## Structure factor and pair correlation: two molecules in a box

**Student:** Why should the structure factor, a mean square of density waves, be a Fourier transform of the pair correlation?

**Lecturer:** Take $N$ classical molecular centres in a periodic cube of side $L$ and volume $V$, in a translation-invariant state of density $\rho=N/V$. The allowed wavevectors are $\mathbf k=2\pi\mathbf n/L$, where $\mathbf n$ has integer components. Define

$$\rho_{\mathbf k}=\sum_j e^{-i\mathbf k\cdot\mathbf r_j},\qquad S(\mathbf k)=\frac{\langle\rho_{\mathbf k}\rho_{-\mathbf k}\rangle}{N},\qquad \rho g(\mathbf r)=\frac1N\Big\langle\sum_{j\ne l}\delta(\mathbf r-\mathbf r_j+\mathbf r_l)\Big\rangle .$$

Since $\rho_{-\mathbf k}=\rho_{\mathbf k}^*$, we have $S\ge0$. In the double sum for $S$, the $N$ terms with $j=l$ give 1 and the others give the transform of $g$:

$$S(\mathbf k)=1+\rho\int_V g(\mathbf r)\,e^{-i\mathbf k\cdot\mathbf r}\,d^3r .\tag{1}$$

**Student:** Show me a case where I can calculate both sides.

**Lecturer:** One pair suffices, so take $N=2$. To model nitrogen centres at $T=77$ K, assume an orientation-independent square well with hard-core diameter $\sigma=0.35$ nm, outer radius $b=0.55$ nm and depth $\varepsilon/k_B=100$ K, in a cube of assumed side $L=1.2$ nm. All numbers below belong to this model. Because $b<L/2$, the well fits inside the cube centred on either molecule.

With $\Theta$ the unit step, the Boltzmann factor is $1+f(r)$, where

$$f(r)=w\,\Theta(b-r)-(1+w)\,\Theta(\sigma-r),\qquad w=e^{\varepsilon/k_BT}-1=2.66.$$

The angular average of $e^{-i\mathbf k\cdot\mathbf r}$ is $\sin(kr)/(kr)$, so a ball of radius $a$ has the transform

$$v_a(k)=4\pi\int_0^a r^2\,\frac{\sin kr}{kr}\,dr=\frac{4\pi(\sin ka-ka\cos ka)}{k^3},$$

with $v_a(0)=4\pi a^3/3$. Hence $f$ has the transform $\hat f=w\,v_b-(1+w)\,v_\sigma$. The separation $\mathbf r$ has probability density $(1+f)/Z$, with $Z=V+\hat f(0)=2.93\ \mathrm{nm}^3$.

For two centres, $|\rho_{\mathbf k}|^2/2=1+\cos\mathbf k\cdot\mathbf r$. A plane wave with allowed $\mathbf k\ne0$ integrates to zero over the cube, so averaging gives

$$S(k)=1+\frac{\hat f(k)}{Z}.\tag{2}$$

**Student:** You haven't used $g$ yet.

**Lecturer:** Its definition gives $\rho g=(1+f)/Z$, that is, $g=g_\infty(1+f)$ with $g_\infty=V/(2Z)$. It is zero in the core, 1.08 in the well and 0.295 on the plateau outside. Since $\rho(g-g_\infty)=f/Z$, which vanishes beyond $b$, equation (2) reads

$$S(k)=1+4\pi\rho\int_0^\infty r^2\,[g(r)-g_\infty]\,\frac{\sin kr}{kr}\,dr .\tag{3}$$

For a check without radial integrals, take $\mathbf n=(n,0,0)$ and slice the cube at fixed $x$. Each slice has the weight

$$A(x)=L^2+\pi w\,(b^2-x^2)_+-\pi(1+w)(\sigma^2-x^2)_+ ,$$

where $(y)_+=\max(y,0)$. Averaging $1+\cos kx$ with this weight over $|x|\le L/2$ gives the mean square directly:

| $n$ | $k$ (nm⁻¹) | Direct average | Closed form (2) | Integral (3) |
|---|---|---|---|---|
| 1 | 5.24 | 1.0845 | 1.0845 | 1.0845 |
| 2 | 10.5 | 0.9087 | 0.9087 | 0.9087 |
| 3 | 15.7 | 1.0388 | 1.0388 | 1.0388 |

**Student:** I have two objections. Your plateau isn't 1. And $\rho_{\mathbf 0}=N$ requires $S(0)=N$, which (2) misses.

**Lecturer:** Both concern the constant we subtracted. In (1) it contributes $Ng_\infty$ at $\mathbf k=0$ and nothing at the other allowed wavevectors. Write $\tilde S$ for (1) with $g$ replaced by $g-g_\infty$, continued to all wavevectors; in our model this is the right side of (3). Then $N=\tilde S(0)+Ng_\infty$ for any $N$, so

$$g_\infty=1-\frac{\tilde S(0)}{N}.\tag{4}$$

Here $\tilde S(0)=1.410$ and $N=2$, which returns $g_\infty=0.295$.

Compare the transform $\tilde S(k)$, drawn as a curve, with the three directly averaged mean squares from the table, drawn as points, for our two molecules at $T=77$ K in the cube of side $L=1.2$ nm. The points lie on the curve, which oscillates about 1 with decreasing amplitude. The curve equals the mean square $S$ only at the allowed nonzero wavevectors: as $k\to0$ it tends to 1.410, whereas $S(0)=N=2$.

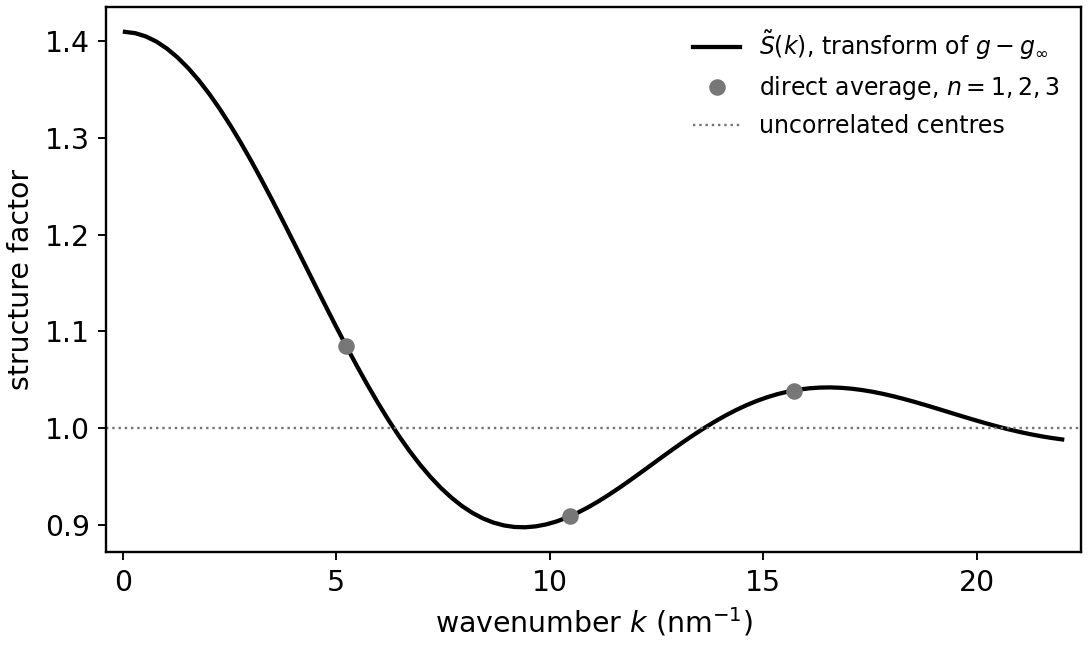

**Student:** Can a smooth $\tilde S$ really give back the steps in $g$?

**Lecturer:** Use $k\,v_a(k)=-4\pi\,\frac{d}{dk}(\sin ka/k)$ and integrate by parts. The boundary terms vanish, leaving Dirichlet's integral: for $r>0$ and $r\ne a$,

$$\frac1{2\pi^2}\int_0^\infty k^2v_a(k)\,\frac{\sin kr}{kr}\,dk=\frac2\pi\int_0^\infty\frac{\sin ka\,\cos kr}{k}\,dk=\Theta(a-r).$$

Applied to both balls in $\hat f$, this turns $\tilde S-1$ into $f/Z=\rho(g-g_\infty)$. Away from the jumps, therefore,

$$g(r)=g_\infty+\frac1{2\pi^2\rho}\int_0^\infty k^2\,[\tilde S(k)-1]\,\frac{\sin kr}{kr}\,dk .\tag{5}$$

**Student:** What survives for a bulk liquid?

**Lecturer:** Let $N,V\to\infty$ at fixed $\rho$. Assume that $g-g_\infty$ converges in the $L^1$ norm to an isotropic, bounded, piecewise smooth, absolutely integrable function. Then $\tilde S(0)$ stays finite, so (4) forces $g_\infty\to1$. The allowed wavevectors become dense, and the angular average in (1) gives

$$\boxed{S(k)=1+4\pi\rho\int_0^\infty r^2\,[g(r)-1]\,\frac{\sin kr}{kr}\,dr\ \ge0\qquad(k\ne0).}$$

Thus $k(S-1)$ is $4\pi\rho$ times the sine transform of $r(g-1)$. Fourier's inversion theorem gives, wherever $g$ is continuous and $r>0$,

$$\boxed{g(r)=1+\frac1{2\pi^2\rho}\int_0^\infty k^2\,[S(k)-1]\,\frac{\sin kr}{kr}\,dk .}$$

These are (3) and (5) with the plateau at 1.

**Student:** Then why not keep the two-molecule shape, $g=1+f$, and insert a liquid's density?

**Lecturer:** That gives $S=1+\rho\hat f$. At $k=10.5\ \mathrm{nm}^{-1}$ we have $\hat f=-0.267\ \mathrm{nm}^3$, so an assumed density of $17\ \mathrm{nm}^{-3}$ would give $S=-3.54$. A mean square cannot be negative. This one wavevector therefore rules out $1+f$ as the pair correlation of any homogeneous bulk fluid denser than $1/|\hat f|=3.74\ \mathrm{nm}^{-3}$.